# Energy penalty of a well-mixed plasma against plug flow

A plasma that destroys $\mathrm{C_2F_6}$ by a first-order process needs a specific input energy $\beta\ln[1/(1-\eta)]$ to reach the destruction efficiency $\eta$ in plug flow, and $\beta\eta/(1-\eta)$ in one well-mixed cell. Both results follow from the same local rate law. Their ratio is the energy penalty of mixing, and it grows without bound as $\eta$ approaches 1.

## Conventions

The gas enters with volumetric flow $Q$, expressed at a fixed reference temperature $T_0$ and reference pressure $p_0$. The total number density at that reference state is $N_0=p_0/(k_BT_0)$, so $N_0Q$ gas particles enter per unit time. The actual number density $N$ inside the plasma may differ from $N_0$ and may vary with position.

The plasma absorbs the total power $P$. The specific input energy is

$$S=\frac{P}{Q}, \tag{1}$$

an energy per reference volume of gas. The unit J/cm³ equals kJ/L.

The mole fraction of $\mathrm{C_2F_6}$ is $y$, with inlet value $y_0$ and outlet value $y_1$. The destruction efficiency and the logarithmic depth of destruction are

$$\eta=1-\frac{y_1}{y_0},\qquad L=\ln\frac{1}{1-\eta}. \tag{2}$$

Hence $1-\eta=e^{-L}$. The efficiency $\eta=0$ corresponds to $L=0$, and $\eta\to1$ corresponds to $L\to\infty$.

## Premises

1. The flow is steady, and $\mathrm{C_2F_6}$ is dilute. The total particle flow is taken as $N_0Q$ at every cross-section, from inlet to outlet.
2. Electron impact destroys $\mathrm{C_2F_6}$ with rate coefficient $k_d$. Fragments do not re-form $\mathrm{C_2F_6}$, and no destruction takes place outside the plasma.
3. The absorbed power per volume is $p=n_eN\theta$, where $n_e$ is the electron density. This relation defines $\theta$, the absorbed power per electron and per unit gas density.
4. The ratio $k_d/\theta$ has the same value everywhere in the plasma, at every degree of destruction, and in both reactors.
5. Transport does not separate $\mathrm{C_2F_6}$ from the carrier gas.

Premise 4 makes the comparison one of flow pattern alone: the two reactors share their electron kinetics and differ in how the gas passes through them.

## Step 1: from electron impact to the energy constant

The number of $\mathrm{C_2F_6}$ molecules destroyed per volume and time is the product of rate coefficient, electron density and target density:

$$r=k_dn_e(Ny).$$

Premise 3 gives $n_eN=p/\theta$. Substitution removes both the electron density and the local gas density:

$$r=\frac{k_d}{\theta}\,p\,y.$$

Define the energy constant

$$\beta=\frac{N_0\theta}{k_d}. \tag{3}$$

The rate law then reads

$$r=\frac{N_0}{\beta}\,p\,y. \tag{4}$$

The units agree: $\theta/k_d$ is an energy, so $\beta$ is an energy per reference volume, and $N_0p/\beta$ is a number per volume and time. By premise 4, $\beta$ is a constant.

Equation (4) also gives the local energy cost of one destroyed molecule:

$$\frac{p}{r}=\frac{\beta}{N_0y}. \tag{5}$$

This cost is inversely proportional to the local mole fraction. Halving $y$ doubles the energy spent per destroyed molecule, because the electrons spend the same power while they meet half as many targets.

## Step 2: plug flow

In plug flow the composition is uniform over each cross-section, and there is no mixing along the axis. Let $z$ be the axial position, $A$ the cross-sectional area, and $p(z)$ the power density averaged over the cross-section. Steady state requires that the inflow of $\mathrm{C_2F_6}$ into a slice of thickness $dz$ equal its outflow plus the destruction inside:

$$N_0Q\,y(z)=N_0Q\,y(z+dz)+r\,A\,dz.$$

Division by $dz$ and insertion of (4) give

$$N_0Q\frac{dy}{dz}=-\frac{N_0}{\beta}\,p(z)\,A\,y.$$

The reference density cancels. Separating the variables yields

$$\frac{dy}{y}=-\frac{p(z)A\,dz}{\beta Q}.$$

The quantity $p(z)A\,dz$ is the power absorbed in the slice, and its integral over the tube is $P$. Integration from inlet to outlet therefore gives

$$\ln\frac{y_1}{y_0}=-\frac{P}{\beta Q}=-\frac{S}{\beta}.$$

With (2), the left side is $-L$. The required specific input energy is

$$\boxed{S_{\mathrm{pf}}=\beta L=\beta\ln\frac{1}{1-\eta}} \tag{6}$$

The axial power profile has dropped out. Within the premises, a tube with its power concentrated near the inlet reaches the same efficiency as one with uniform power density, provided that the total power is the same. The gas temperature profile has dropped out as well, because the local density $N$ cancelled in Step 1.

## Step 3: one well-mixed cell

In a well-mixed cell the mole fraction has one value throughout the volume. The gas that leaves is a sample of the gas inside, so this value is the outlet value $y_1$. The total destruction rate is the volume integral of (4):

$$\int r\,dV=\frac{N_0y_1}{\beta}\int p\,dV=\frac{N_0y_1P}{\beta}.$$

The factor $y_1$ could be taken out of the integral because it is uniform. The power density need not be. The steady-state balance over the whole cell is

$$N_0Q(y_0-y_1)=\frac{N_0y_1P}{\beta}.$$

Division by $N_0Qy_1$ gives

$$\frac{y_0}{y_1}-1=\frac{S}{\beta}.$$

Since $y_0/y_1=1/(1-\eta)$, the left side is $\eta/(1-\eta)$. Therefore

$$\boxed{S_{\mathrm{st}}=\beta\,\frac{\eta}{1-\eta}=\beta\,(e^L-1)} \tag{7}$$

Solved for the efficiency, the same balance reads $\eta=S/(\beta+S)$. The plug-flow counterpart is $\eta=1-e^{-S/\beta}$.

## Step 4: the penalty and its limits

The energy penalty is the ratio of (7) to (6) at equal efficiency. It depends on the efficiency alone, since $\beta$ cancels:

$$\boxed{\frac{S_{\mathrm{st}}}{S_{\mathrm{pf}}}=\frac{\eta}{(1-\eta)\ln[1/(1-\eta)]}=g(L)},\qquad g(u)=\frac{e^u-1}{u}. \tag{8}$$

An integral form shows how $g$ behaves:

$$g(u)=\int_0^1e^{ut}\,dt. \tag{9}$$

For $u>0$ the integrand exceeds 1 for every $t>0$, so $g(u)>1$. The derivative with respect to $u$ is $\int_0^1te^{ut}\,dt$, which is positive, so $g$ increases with $u$. Two statements follow: the stirred cell needs more energy than plug flow at every efficiency between 0 and 1, and the penalty rises with the target.

For small $u$, the exponential series gives

$$g(u)=1+\frac u2+\frac{u^2}{6}+\dots \tag{10}$$

At small efficiency $L=\eta+\eta^2/2+\dots$, so the penalty is $1+\eta/2$ to first order in $\eta$. It tends to 1 as the efficiency tends to zero.

All terms of the series are positive for $u>0$, hence $g(L)>1+L/2$. Since $L\to\infty$ as $\eta\to1$, the penalty diverges. Each of the two energies diverges on its own in this limit, but the stirred-cell energy does so as $1/(1-\eta)$ and the plug-flow energy as the logarithm of that quantity.

The same contrast appears when a target is tightened so that the surviving fraction $1-\eta$ falls by a factor of 10. In plug flow, $L$ increases by $\ln10$, and (6) adds the fixed amount $\beta\ln10$ to the specific input energy. For the stirred cell, (7) can be written as

$$S_{\mathrm{st}}+\beta=\frac{\beta}{1-\eta},$$

so the sum $S_{\mathrm{st}}+\beta$ is multiplied by 10.

## Step 5: where the extra energy goes

Equation (5) locates the origin of the penalty. In the stirred cell every destroyed molecule is destroyed at the outlet composition. Its energy cost is therefore

$$w_{\mathrm{st}}=\frac{\beta}{N_0y_1}=\frac{\beta}{N_0y_0}\,\frac{1}{1-\eta}. \tag{11}$$

In plug flow the destruction events are spread over all mole fractions between $y_0$ and $y_1$. The number of molecules destroyed while the mole fraction falls by $dy$ is proportional to $dy$, so the mean cost is the average of (5) over this interval:

$$w_{\mathrm{pf}}=\frac{1}{y_0-y_1}\int_{y_1}^{y_0}\frac{\beta}{N_0y}\,dy=\frac{\beta}{N_0y_0}\,\frac{L}{\eta}. \tag{12}$$

The ratio of (11) to (12) is $\eta/[(1-\eta)L]$, in agreement with (8). The plug-flow tube performs the early part of the destruction in concentrated gas, where each event is cheap. The stirred cell first dilutes the fresh gas to the outlet composition and then pays the highest price for every event.

## Step 6: plug flow is the minimum

A second view follows individual molecules. By (4), one $\mathrm{C_2F_6}$ molecule at a place with power density $p$ and gas density $N$ is destroyed with probability per unit time

$$\frac{r}{Ny}=\frac1\beta\,\frac{N_0p}{N}.$$

Define the energy dose $\varepsilon$ of a molecule as the time integral of $N_0p/N$ along its path. Its survival probability is then $e^{-\varepsilon/\beta}$, and the surviving fraction at the outlet is the average over all paths:

$$1-\eta=\langle e^{-\varepsilon/\beta}\rangle. \tag{13}$$

The mean dose follows from a count of labelled molecules that move like $\mathrm{C_2F_6}$ and keep their label when destroyed. Their mole fraction is $y_0$ at the inlet and, by premise 5 and steady state, $y_0$ everywhere. Together they collect dose at the rate

$$\int Ny_0\,\frac{N_0p}{N}\,dV=N_0y_0P,$$

while $N_0y_0Q$ of them leave per unit time. The mean dose on leaving is the quotient, $\langle\varepsilon\rangle=P/Q=S$, for any flow pattern.

The function $e^{-x}$ is convex, so Jensen's inequality applied to (13) gives

$$1-\eta\ge e^{-S/\beta},\qquad\text{hence}\qquad S\ge\beta L. \tag{14}$$

No steady flow pattern that satisfies the premises can reach $\eta$ with less energy than plug flow. Equality holds when all molecules receive the same dose, which is the plug-flow case.

The stirred cell has a broad dose distribution. With uniform $p$ and $N$, a molecule has the same chance of leaving in every time interval, so its residence time is exponentially distributed. Its dose is proportional to that time and has the density $e^{-\varepsilon/S}/S$. The average in (13) becomes

$$\int_0^\infty e^{-\varepsilon/\beta}\,\frac{e^{-\varepsilon/S}}{S}\,d\varepsilon=\frac{1}{1+S/\beta},$$

which reproduces Step 3. Molecules that leave early with a small dose are more likely to survive, and by the convexity of $e^{-x}$ the surplus dose of those that stay long cannot compensate for this.

## Step 7: cells in series

Dividing the plasma into $m$ well-mixed cells in series connects the two results. Let each cell absorb the power $P/m$, and let no gas flow back. Step 3 applies to each cell with specific input energy $S/m$, so each cell multiplies the mole fraction by $1/[1+S/(m\beta)]$. After $m$ cells,

$$1-\eta=\left(1+\frac{S}{m\beta}\right)^{-m}.$$

Taking the $m$-th root and solving for $S$ gives

$$S_m=m\beta\left(e^{L/m}-1\right)=\beta L\,g\!\left(\frac Lm\right). \tag{15}$$

The penalty of $m$ cells is thus the same function $g$, evaluated at the depth of destruction per cell. Because $g$ increases with its argument, the penalty falls with each added cell. Because $g(u)\to1$ as $u\to0$, it tends to 1 as $m\to\infty$, and (15) becomes the plug-flow result (6). By (10), the leading excess over plug flow for large $m$ is $L/(2m)$.

The equal division of power is the best one. For shares $S_i$ with fixed sum $S$, the inequality of arithmetic and geometric means gives

$$\prod_{i=1}^m\left(1+\frac{S_i}{\beta}\right)\le\left(1+\frac{S}{m\beta}\right)^m,$$

and the left side is the factor by which the cascade reduces the mole fraction.

## Numerical illustration: narrow-tube microwave plasma

A microwave plasma in a narrow tube treats $\mathrm{C_2F_6}$ diluted in a nitrogen and oxygen mixture. The tube is modelled as plug flow and compared with a single stirred cell that has the same energy constant. The conditions are:

- target efficiency $\eta$ = 0.99;
- inlet mole fraction $y_0$ = 0.01;
- flow $Q$ = 20 cm³/s at the reference state of 273.15 K and 101325 Pa;
- assumed energy constant $\beta$ = 10 J/cm³.

The energies and powers below rest on the assumed $\beta$ and belong to this model. The penalty does not depend on $\beta$.

**Depth of destruction.** From (2), $L$ = 4.61.

**Plug flow.** Equation (6) gives $S_{\mathrm{pf}}$ = 46.1 J/cm³. Multiplication by $Q$ gives an absorbed power of 0.921 kW.

**Stirred cell.** Equation (7) gives $S_{\mathrm{st}}$ = 990 J/cm³ and an absorbed power of 19.8 kW.

**Penalty.** The ratio of the two is 21.5.

**Energy per destroyed molecule.** With $N_0$ = 2.69 × 10¹⁹ cm⁻³, equations (12) and (11) give 1.08 keV in plug flow and 23.2 keV in the stirred cell.

**Equal power.** If the stirred cell receives the plug-flow power instead, then $S/\beta=L$, and its efficiency is $L/(1+L)$ = 0.822. The surviving fraction rises from 0.01 to 0.178.

**Cells in series.** Equation (15) gives the values between the two limits:

| Flow pattern | Specific input energy (J/cm³) | Absorbed power (kW) | Penalty |
|---|---|---|---|
| 1 stirred cell | 990 | 19.8 | 21.5 |
| 2 cells | 180 | 3.60 | 3.91 |
| 4 cells | 86.5 | 1.73 | 1.88 |
| 8 cells | 62.3 | 1.25 | 1.35 |
| Plug flow | 46.1 | 0.921 | 1 |

In this model, the step from one cell to two removes more than three quarters of the stirred-cell energy.

The energy penalty $S_m/S_{\mathrm{pf}}$ is plotted on a logarithmic scale against the depth of destruction $L$ for 1, 2, 4 and 8 cells with equal shares of the power; the vertical line marks the target $\eta$ = 0.99. All curves start near the plug-flow value 1 and rise with $L$, the single stirred cell most steeply. At the target the penalty falls from 21.5 for one cell to 1.35 for eight.

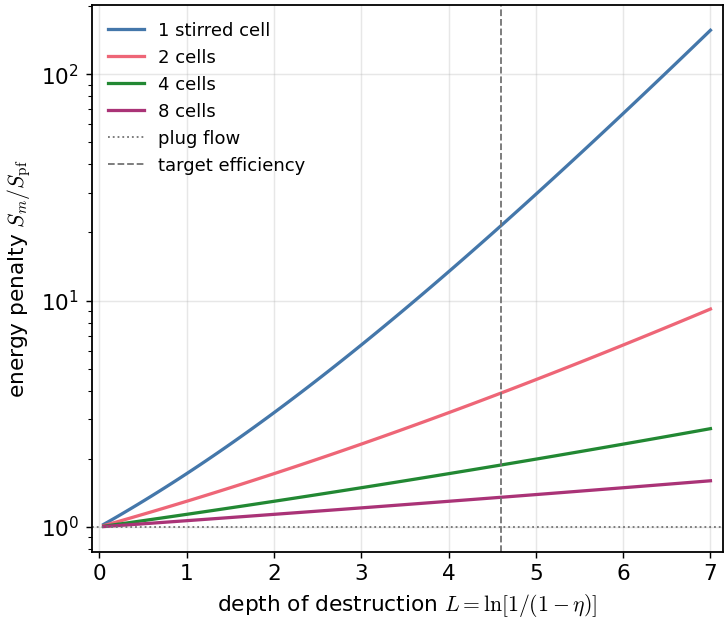

